## Does a sloped phosphorus profile move flat gallium?

I have a germanium layer doped with both gallium and phosphorus, held at 650 °C. At the depth I care about, the gallium profile is flat and the phosphorus concentration falls with depth. Fick's law with one diffusivity per dopant gives zero gallium flux there. But both dopants are ionised, so the phosphorus slope should create an electric field. How do I build the matrix that couples the fluxes, starting from diffusion through point defects, and what does it give for this layer?

---

## Answer

Gallium does move: it drifts up the phosphorus gradient. The four problems below build the matrix and then apply it.

**Conventions.** Dopant $i$ has substitutional concentration $C_i>0$ and charge $z_ie$, with $e>0$, so a singly ionised donor has $z=+1$ and a singly ionised acceptor $z=-1$. The electrostatic potential is $\phi$, and $\psi=e\phi/k_BT$ is set to zero where $n=n_i$. Fluxes count particles. In $D_{ij}$, the row $i$ names the flux and the column $j$ names the gradient.

**Premises.** Temperature and $n_i$ are uniform. Carriers are non-degenerate and in equilibrium, so $n=n_ie^{\psi}$ and $p=n_ie^{-\psi}$. Neutral point defects have a uniform concentration. Dopants are dilute, fully ionised, and form no clusters or pairs with each other. Dopant–defect pairs are in local equilibrium, and they and the charged defects are too few to count in the dopant totals or in the charge balance.

### Problem 1: From defect pairs to a dopant flux

*A substitutional dopant is immobile until it pairs with a point defect of charge $re$. Find the dopant flux when several defect charge states $r$ take part.*

**Solution.** Equilibrium with the carriers gives defects of charge $re$ a concentration proportional to $e^{-r\psi}$. The pairing reaction conserves charge, so its equilibrium constant does not depend on $\psi$. The pair concentration is therefore

$$P_{ir}=K_{ir}\,C_i\,e^{-r\psi},$$

where $K_{ir}$ is uniform and includes the neutral-defect concentration.

The pair has charge $(z_i+r)e$ and diffusivity $d_{ir}$. With the Einstein relation, its diffusion and drift add up to

$$J_{ir}=-d_{ir}\left[\nabla P_{ir}+(z_i+r)P_{ir}\nabla\psi\right].$$

Differentiating the pair concentration gives

$$\nabla P_{ir}=K_{ir}e^{-r\psi}\left(\nabla C_i-rC_i\nabla\psi\right).$$

The terms in $r\nabla\psi$ cancel. Summing over $r$ leaves

$$J_i=-D_i\left(\nabla C_i+z_iC_i\nabla\psi\right),\qquad D_i=\sum_r d_{ir}K_{ir}\left(\frac{n}{n_i}\right)^{-r}.$$

The defect charge thus sets how $D_i$ depends on $n$, while the drift term contains the charge of the substitutional dopant.

### Problem 2: From neutrality to the matrix

*Eliminate $\nabla\psi$ using local neutrality, and read off $D_{ij}$.*

**Solution.** Let $N=\sum_j z_jC_j$. Neutrality, $p-n+N=0$, reads

$$2n_i\sinh\psi=N.$$

Its gradient is $2n_i\cosh\psi\,\nabla\psi=\nabla N$. The factor in front is the total carrier concentration, which I call $S$:

$$S=n+p=2n_i\cosh\psi=\sqrt{N^2+4n_i^2}.$$

Hence

$$\nabla\psi=\frac{1}{S}\sum_j z_j\nabla C_j.$$

Inserting this into the flux of Problem 1 gives

$$\boxed{J_i=-\sum_jD_{ij}\nabla C_j,\qquad D_{ij}=D_i\left[\delta_{ij}+\frac{z_iz_jC_i}{\sqrt{N^2+4n_i^2}}\right]}$$

Here $D_i$ is taken at the local electron concentration $n=(N+S)/2$.

Two consequences follow:

- **Direction of the coupling.** For charges of opposite sign, $D_{ij}<0$ when $i\ne j$. A gradient of $j$ then drives $i$ up that gradient. For charges of equal sign it drives $i$ down.
- **Size of the self-term.** A single dopant with $|z|=1$ has $D_{11}/D_1=1+C/\sqrt{C^2+4n_i^2}<2$. With a compensating dopant, $N$ is a difference, so $C_i$ can exceed $S$ and $D_{ii}/D_i$ can exceed 2.

### Problem 3: Do small ripples decay?

*Add small ripples $a_i\cos kx$ to uniform concentrations. Show that they decay, and find the rates for two dopants.*

**Solution.** Dopant conservation is $\partial C_i/\partial t=-\nabla\cdot J_i$. The gradients are already of first order in the ripple, so to that order $D_{ij}$ keeps its background value:

$$\frac{da_i}{dt}=-k^2\sum_jD_{ij}a_j.$$

Write the matrix as a product $D=MG$, with

$$M=\mathrm{diag}(D_iC_i),\qquad G_{ij}=\frac{\delta_{ij}}{C_i}+\frac{z_iz_j}{S}.$$

For any real vector $v\neq0$,

$$v^{T}Gv=\sum_i\frac{v_i^2}{C_i}+\frac{1}{S}\Big(\sum_iz_iv_i\Big)^2>0.$$

The matrix $M^{-1/2}DM^{1/2}=M^{1/2}GM^{1/2}$ is therefore symmetric and positive definite. It has the same eigenvalues as $D$, so these are real and positive, and every small ripple decays.

For two dopants the eigenvalues are

$$\lambda_\pm=\tfrac12\left[\mathrm{tr}D\pm\sqrt{(\mathrm{tr}D)^2-4\det D}\right],\qquad \det D=D_1D_2\left[1+\frac{z_1^2C_1+z_2^2C_2}{S}\right].$$

The decay times are $\tau_\pm=1/(k^2\lambda_\pm)$. The first row of the eigenvalue equation gives the amplitude ratio

$$\frac{a_1}{a_2}=\frac{D_{12}}{\lambda-D_{11}}.$$

Since $D_{12}D_{21}>0$, the eigenvalues satisfy $\lambda_-<D_{11}<\lambda_+$. For a donor and an acceptor $D_{12}<0$, so their ripples are in phase in the slow mode and in antiphase in the fast one.

### Problem 4: Your gallium and phosphorus layer

*Take $C_\mathrm{P}=$ 2 × 10¹⁹ cm⁻³ and $C_\mathrm{Ga}=$ 10¹⁹ cm⁻³ at 650 °C. With $x$ pointing into the layer, let $dC_\mathrm{P}/dx=-C_\mathrm{P}/\ell$ with $\ell=$ 50 nm, and $dC_\mathrm{Ga}/dx=0$. Find the matrix, the fluxes and the decay of a ripple of wavelength 100 nm.*

**Solution.** I use a model layer with these assumptions:

- Phosphorus is a donor with $z=+1$, and gallium an acceptor with $z=-1$.
- The intrinsic concentration is an assumed $n_i=$ 3 × 10¹⁸ cm⁻³.
- Phosphorus moves with defects of assumed charge $r=-2$, so $D_\mathrm{P}=D_\mathrm{P}^0(n/n_i)^2$, with an assumed $D_\mathrm{P}^0=$ 10⁻¹⁴ cm²/s.
- Gallium moves with neutral defects, also an assumption, with an assumed constant $D_\mathrm{Ga}=$ 10⁻¹⁶ cm²/s.

The numbers below are results of this model, not measured properties of germanium.

**Local state.** The net doping is $N=C_\mathrm{P}-C_\mathrm{Ga}=$ 1.00 × 10¹⁹ cm⁻³. This gives $S=$ 1.17 × 10¹⁹ cm⁻³ and $n/n_i=$ 3.61, hence $D_\mathrm{P}=$ 1.30 × 10⁻¹³ cm²/s.

**Matrix.** The entries, in cm²/s, are:

| Flux of | from phosphorus gradient | from gallium gradient |
|---|---|---|
| phosphorus | 3.54 × 10⁻¹³ | −2.24 × 10⁻¹³ |
| gallium | −8.57 × 10⁻¹⁷ | 1.86 × 10⁻¹⁶ |

The phosphorus self-term is 2.71 times $D_\mathrm{P}$. It exceeds the single-dopant bound of 2 because $C_\mathrm{P}>S$ here.

The ratio $D_\mathrm{PP}/D_\mathrm{P}$ is plotted against the phosphorus concentration, with $n_i=$ 3 × 10¹⁸ cm⁻³ and with gallium either absent or fixed at $C_\mathrm{Ga}=$ 10¹⁹ cm⁻³. Without gallium it climbs towards 2 and stays below it. With gallium it overshoots 2, passes through a maximum where the dopants nearly compensate, and falls back towards 2 when phosphorus dominates.

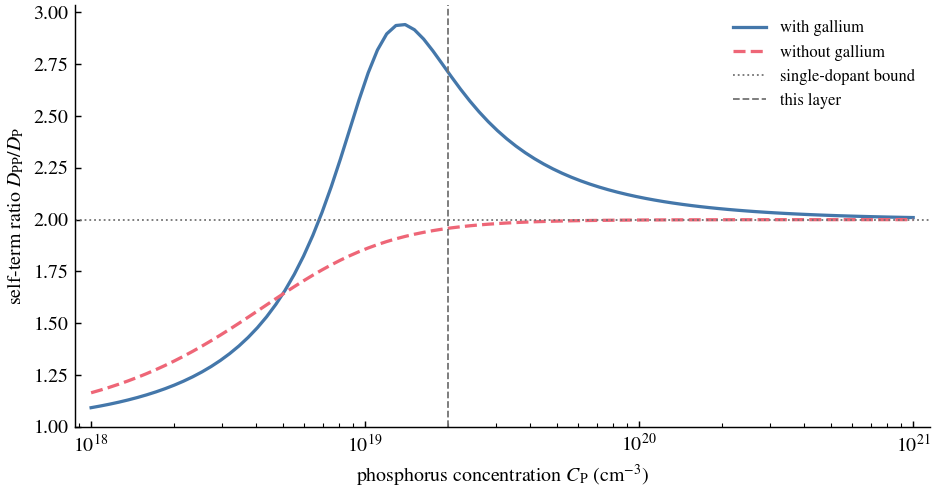

**Fluxes.** The field is

$$E=-\frac{k_BT}{e}\frac{d\psi}{dx}=-\frac{k_BT}{eS}\frac{dC_\mathrm{P}}{dx},$$

which equals 27.3 kV/cm at $T=$ (650 + 273.15) K and points into the layer. It pushes the positive donors deeper and the negative acceptors towards the surface:

- $J_\mathrm{P}=-D_\mathrm{PP}\,dC_\mathrm{P}/dx=$ 1.42 × 10¹² cm⁻² s⁻¹
- $J_\mathrm{Ga}=-D_\mathrm{GaP}\,dC_\mathrm{P}/dx=$ −3.43 × 10⁸ cm⁻² s⁻¹

The negative sign of $J_\mathrm{Ga}$ means motion towards the phosphorus-rich side, although the gallium profile is flat. The gallium flux would vanish if gallium had the gradient

$$\frac{dC_\mathrm{Ga}}{dx}=\frac{C_\mathrm{Ga}}{S+C_\mathrm{Ga}}\,\frac{dC_\mathrm{P}}{dx},$$

that is, 0.462 times the phosphorus gradient and of the same sign.

**Ripples.** On a uniform background with the same two concentrations, $k=2\pi/\Lambda$ with $\Lambda=$ 100 nm gives decay times of 7.16 s for the fast mode and 1.93 × 10⁴ s for the slow mode. In the slow mode the phosphorus amplitude is 0.632 times the gallium amplitude, with the same sign. After the fast mode has died out, a gallium ripple therefore still holds a phosphorus ripple in place, and the two fade together.